Dear colleague,

When you obtain a many-electron Gaussian integral from the transfer recurrence, you assume that the operator in it is unchanged when all electrons move together. A correlation factor whose range depends on the distance from the nucleus breaks this assumption. I derive here the term that the recurrence then acquires and evaluate it for one-centre integrals of a model carbon atom. I use atomic units and unnormalised Gaussians.

Give electron $k=1,\dots,n$ a Cartesian Gaussian bra with exponent $\alpha_k$ at $\mathbf A_k$ and an s-type ket with exponent $\beta_k$ at $\mathbf B_k$. Their product is
\begin{equation}
\Omega_k(a_k)=(x_k-A_k)^{a_k}\,P_k\,
e^{-\alpha_k|\mathbf r_k-\mathbf A_k|^2-\beta_k|\mathbf r_k-\mathbf B_k|^2},
\end{equation}
where $A_k$ and $B_k$ are the $x$ components of the centres and $P_k$ is a fixed polynomial in $y_k$ and $z_k$. The integrals are
\begin{equation}
[\mathbf a]=[a_1,\dots,a_n]=\int K\prod_k\Omega_k(a_k)\,d^{3n}r ,
\end{equation}
and $\mathbf a\pm\mathbf 1_k$ means that $a_k$ is raised or lowered by one. The kernel $K$ holds the correlation factors and Coulomb operators. Let $D=\sum_k\partial/\partial x_k$ be the derivative along a common shift of all electrons. I require $K$ and $DK$ to be absolutely integrable against these Gaussians for any centres and powers.

The derivation has two steps. First differentiate $\Omega_k$ and use the horizontal relation $x_k-B_k=(x_k-A_k)+(A_k-B_k)$. With $\zeta_k=\alpha_k+\beta_k$,
\begin{equation}
-\frac{\partial\Omega_k(a_k)}{\partial x_k}
=2\zeta_k\Omega_k(a_k+1)-a_k\Omega_k(a_k-1)+2\beta_k(A_k-B_k)\Omega_k(a_k).
\end{equation}
Second, shifting all integration variables together leaves the integral unchanged, so $D(K\prod_k\Omega_k)$ integrates to zero. Therefore
\begin{equation}\label{eq:transfer}
\sum_k\Big\{2\zeta_k[\mathbf a+\mathbf 1_k]-a_k[\mathbf a-\mathbf 1_k]
+2\beta_k(A_k-B_k)[\mathbf a]\Big\}=S,
\qquad
S=\int (DK)\prod_k\Omega_k\,d^{3n}r ,
\end{equation}
and likewise for $y$ and $z$.

The assumption enters at this point. If $K$ is a product of functions $f(r_{kl})$ of the interelectronic distances, then $DK=0$ and the source $S$ vanishes. You can then solve Eq.~\eqref{eq:transfer} for $[\mathbf a+\mathbf 1_n]$ and, by repetition, build every integral from those with no angular momentum on the last electron.

To drop the assumption, put the nucleus and all centres at the origin and take three electrons with
\begin{equation}
K=\frac{1}{r_{13}}\exp\!\Big[-\gamma\big(1+\epsilon e^{-\kappa R^2}\big)u^2\Big],
\qquad
\mathbf u=\mathbf r_1-\mathbf r_2,\quad
\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),
\end{equation}
where $\gamma>0$, $\kappa>0$ and $\epsilon>-1$. The exponent of the correlation factor is $\gamma$ for a pair far from the nucleus and $\gamma(1+\epsilon)$ for a pair centred on it. The common shift leaves $u$ and $r_{13}$ alone and moves $X$, the $x$ component of $\mathbf R$, at unit rate, so
\begin{equation}
DK=2\epsilon\gamma\kappa\,X u^2e^{-\kappa R^2}K .
\end{equation}
This already carries a factor $\epsilon$, and the first correction follows on setting $\epsilon=0$ in the remaining $K$. Since $X=(x_1+x_2)/2$ and $R^2=(r_1^2+r_2^2)/2-u^2/4$, it is
\begin{equation}\label{eq:source}
S^{(1)}=\epsilon\gamma\kappa\big([\mathbf a+\mathbf 1_1]_\kappa+[\mathbf a+\mathbf 1_2]_\kappa\big).
\end{equation}
The subscript means that $\zeta_1$ and $\zeta_2$ are raised by $\kappa/2$ and that the kernel is $u^2e^{-(\gamma-\kappa/4)u^2}/r_{13}$. That kernel is translationally invariant, so the integrals in the correction obey the recurrence without a source.

For its size, take $\mathbf a=(1,0,0)$, $P_k=1$, $\zeta_1=\zeta_2=\zeta$ and $\zeta_3=\eta$. Equation~\eqref{eq:transfer} becomes
\begin{equation}\label{eq:case}
2\eta\,[1,0,1]=[0,0,0]-2\zeta\big([2,0,0]+[1,1,0]\big)+S .
\end{equation}
Suppose you have the three integrals on the right for the full kernel, but omit $S$. Your value of $[1,0,1]$ then falls short by the fraction
\begin{equation}\label{eq:error}
\Delta=\frac{S}{2\eta\,[1,0,1]} .
\end{equation}

The change of variables to $\mathbf R$ and $\mathbf u$ has unit Jacobian. At $\epsilon=0$ the exponentials combine into
\begin{equation}
W=e^{-pR^2-qu^2-\eta r_3^2},\qquad p=2\zeta,\quad q=\tfrac12\zeta+\gamma .
\end{equation}
Read $W$, once normalised, as a probability distribution with averages $\langle\cdots\rangle$. Each Cartesian component of $\mathbf u/2$, $\mathbf r_3$, $\mathbf r_1$ and $\mathbf w=\mathbf r_1-\mathbf r_3$ then has the respective variance
\begin{equation}
b=\frac1{8q},\qquad \tau=\frac1{2\eta},\qquad \sigma=\frac1{2p}+b,\qquad v=\sigma+\tau .
\end{equation}
Radial integration gives $\langle 1/w\rangle=\sqrt{2/(\pi v)}$. Poisson's equation for a point charge and isotropy give $\langle\partial^2(1/w)/\partial w_x^2\rangle=-\langle1/w\rangle/(3v)$. For linear combinations $Y_1,Y_2$ of the $x$ coordinates, two integrations by parts then yield
\begin{equation}
\Big\langle\frac{Y_1Y_2}{w}\Big\rangle=\Big\langle\frac1w\Big\rangle
\left(\langle Y_1Y_2\rangle-\frac{\langle Y_1w_x\rangle\langle Y_2w_x\rangle}{3v}\right).
\end{equation}
The integrals of $W/w$ with the factors $1$, $x_1x_3$ and $x_1X$ are thus, as functions of $p$ and $q$,
\begin{equation}
N=\frac{\sqrt2\,\pi^4}{(pq\eta)^{3/2}\sqrt v},\qquad
T=\frac{N\sigma\tau}{3v},\qquad
J=\frac{N}{2p}\Big(1-\frac{\sigma}{3v}\Big).
\end{equation}

A factor $e^{-\kappa R^2}$ replaces $p$ by $p_\kappa=p+\kappa$, and a factor $u^2$ acts as $-\partial_q$. Expanding the kernel in $\epsilon$ therefore gives
\begin{equation}\label{eq:series}
\begin{aligned}
[1,0,1]&=\sum_{m\ge0}\frac{(\epsilon\gamma)^m}{m!}\,\partial_q^mT(p+m\kappa,q),\\
S&=-2\kappa\sum_{m\ge1}\frac{(\epsilon\gamma)^m}{(m-1)!}\,\partial_q^mJ(p+m\kappa,q).
\end{aligned}
\end{equation}
Both series converge for $|\epsilon|\gamma<q$, because the moduli of the terms in the expanded exponential sum to at most $e^{|\epsilon|\gamma u^2}$. Their leading terms, with $\partial_qv=-b/q$ and $v_\kappa=1/(2p_\kappa)+b+\tau$, give the first-order error
\begin{equation}\label{eq:first}
\Delta^{(1)}=\frac{\epsilon\gamma\kappa\,v}{2p_\kappa q\sigma}
\Big(\frac{p}{p_\kappa}\Big)^{3/2}\Big(\frac{v}{v_\kappa}\Big)^{1/2}
\left[6-\frac{2b}{v_\kappa}+\frac{3\tau}{v_\kappa}\Big(1-\frac{b}{v_\kappa}\Big)\right].
\end{equation}
Since $b<v_\kappa$, it has the sign of $\epsilon$. It vanishes as $\kappa\to0$, where the exponent is changed uniformly and the invariance returns.

For carbon I choose the exponents as follows. An s Gaussian of exponent $\alpha$ about a charge $Z$ has the energy $3\alpha/2-2Z\sqrt{2\alpha/\pi}$, lowest at $\alpha=8Z^2/(9\pi)$. With $Z=6$ this gives a core exponent of 10.2. A p Gaussian has the energy $5\alpha/2-(4Z/3)\sqrt{2\alpha/\pi}$, lowest at $\alpha=32Z^2/(225\pi)$. With an assumed screened charge of 3 this gives a valence exponent of 0.407. I add an assumed diffuse exponent of 0.04. Each electron has the same exponent in bra and ket, whatever its angular momentum, so $\zeta$ and $\eta$ are twice these values. For the correlation factor I assume $\gamma=1$, $\kappa=2$ and $\epsilon=0.1$. The errors below belong to this model; the last column is Eq.~\eqref{eq:error} with both series \eqref{eq:series} summed through $m=4$.

\begin{center}
\begin{tabular}{llrr}
\hline
Electrons 1 and 2 & Electron 3 & $\Delta^{(1)}$ (\%) & $\Delta$ (\%)\\
\hline
core & core & 0.269 & 0.268\\
core & valence & 4.66 & 4.64\\
core & diffuse & 46.8 & 46.6\\
valence & core & 4.44 & 4.35\\
valence & valence & 12.8 & 12.4\\
valence & diffuse & 88.5 & 85.5\\
\hline
\end{tabular}
\end{center}

In every row the first-order value differs from the last column by less than a twentieth of the latter. For either pair, the error grows as the electron that receives the angular momentum becomes more diffuse. As $\eta\to0$ the bracket in Eq.~\eqref{eq:first} tends to 9, and
\begin{equation}
\Delta^{(1)}\sim\frac{9\epsilon\gamma\kappa}{4\eta\,p_\kappa q\sigma}\Big(\frac{p}{p_\kappa}\Big)^{3/2}.
\end{equation}
You can trace this growth to a cancellation in Eq.~\eqref{eq:case}. At $\epsilon=0$ its right side is the fraction $\sigma/(3v)$ of its first term $N$, and this fraction tends to zero with $\eta$ while $S^{(1)}/N$ tends to a nonzero constant. In the last row the cancellation leaves 1.98\% of $N$, and the first-order source is 1.76\% of $N$. Switching on $\epsilon$ lowers $[1,0,1]$ by 2.27\%, yet the recurrence without its source misses it by 85.5\%.

The exponent $\eta$ of electron 3 runs in the figure through its diffuse, valence and core values, 0.080, 0.815 and 20.4, with electrons 1 and 2 held as a valence or a core pair and with $\gamma=1$, $\kappa=2$ and $\epsilon=0.1$. For both pairs $\Delta^{(1)}$ stays close to $\Delta$, and the error grows as $1/\eta$ at small $\eta$. The remaining curve is the fraction by which switching on $\epsilon$ lowers $[1,0,1]$ for the valence pair, and you see that it stays at a few per cent throughout.

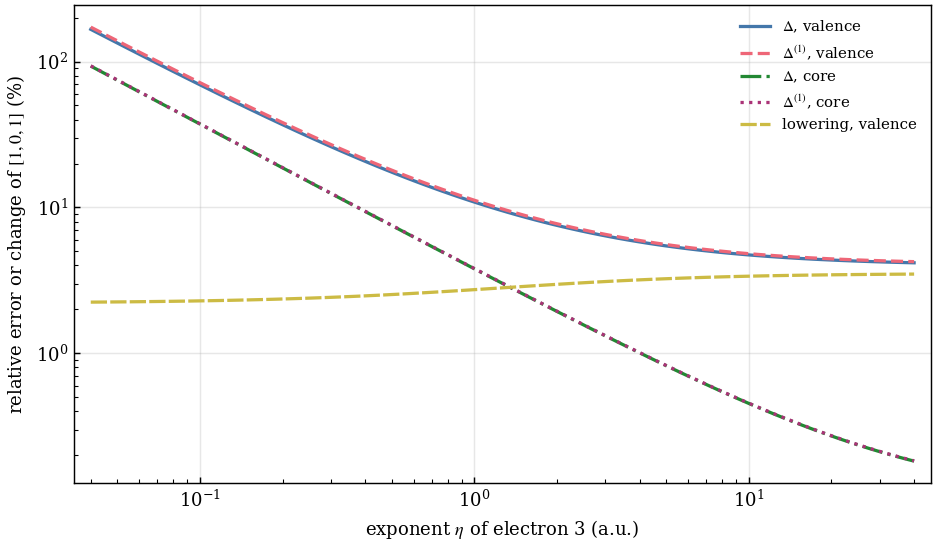

If you keep the correction \eqref{eq:source} in the recurrence, the remaining error is of second order in $\epsilon$. With all three electrons in the valence shell, your value of $[1,0,1]$ is then too large by 0.724\%, where without the correction it was too small by 12.4\%.

With best regards.